# The oxygen shell in a vibrating oxide

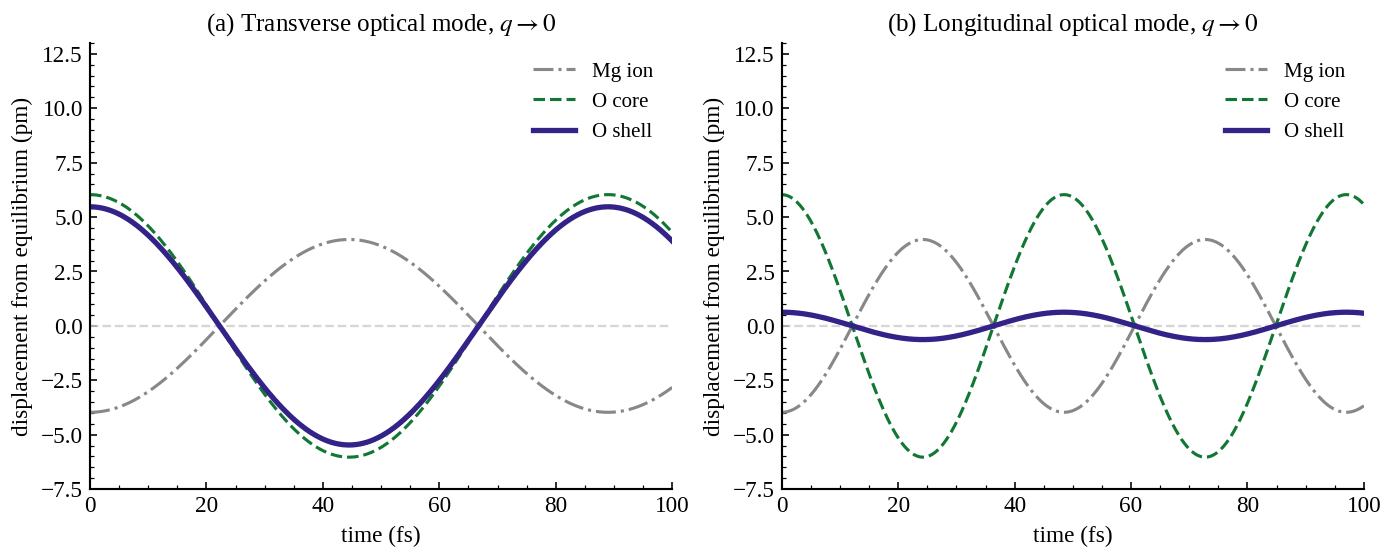

In 1958 Dick and Overhauser described the dielectric constants of alkali halides by splitting an ion into a core and a charged shell, which stands for its polarizable electrons. The figure applies the idea to a harmonic model of magnesium oxide, with parameters chosen to resemble the real crystal. Follow the oxygen shell, the dark blue curve.

Both panels start with the same core displacements. In the transverse mode (a), the shell travels almost the whole way with its core. In the longitudinal mode (b), the core swings just as far, but the shell hardly leaves its place. Inertia cannot be holding it there, since the shell has no mass. It adjusts at once, and all three curves pass through zero together.

What holds it back is an electric field. In a longitudinal wave, the displaced ions create a macroscopic field along their motion. At time zero this field points in the positive direction, so it pushes the negative shell back towards zero, against the spring that ties it to its core. In the transverse mode drawn here, that field is absent.

The shell's position therefore measures how strongly the electrons screen. The charges are $+2e$ on magnesium, $+0.5e$ on the oxygen core and $-2.5e$ on the shell. With the starting core positions read from the figure, the dipole of one ion pair is

$$p \approx 2(-4.0)+0.5(6.0)-2.5\,s=-5.0-2.5\,s ,$$

where $s$ is the shell displacement in pm and $p$ is in $e\,$pm. Panel (a) gives $p\approx-19$. Now insert the starting height of the blue curve in (b). The dipole shrinks by a factor of about 2.9.

That factor is the electronic dielectric constant $\varepsilon_\infty$, the square of the refractive index at frequencies too high for the ions to follow but too low to excite the electrons. The same core displacements give the same dipole before screening, and the longitudinal field then reduces it by $\varepsilon_\infty$. Two heights of one curve in a lattice vibration thus contain an optical constant.

The practical consequence appears in the timing. Fasten the shell rigidly to its core, keeping all charges and other forces, and the longitudinal frequency becomes 33 THz, a period of 30 fs. Compare that with the distance between neighbouring crests in (b). The transverse frequency would change by only about 1%.

A simulation with fixed ionic charges can therefore look sound when tested on the transverse mode and still fail badly on the longitudinal one. In polar crystals, that is the mode whose long-range field scatters electrons strongly, so an error in the shell's small movement carries over into the energy that an electron exchanges with the lattice.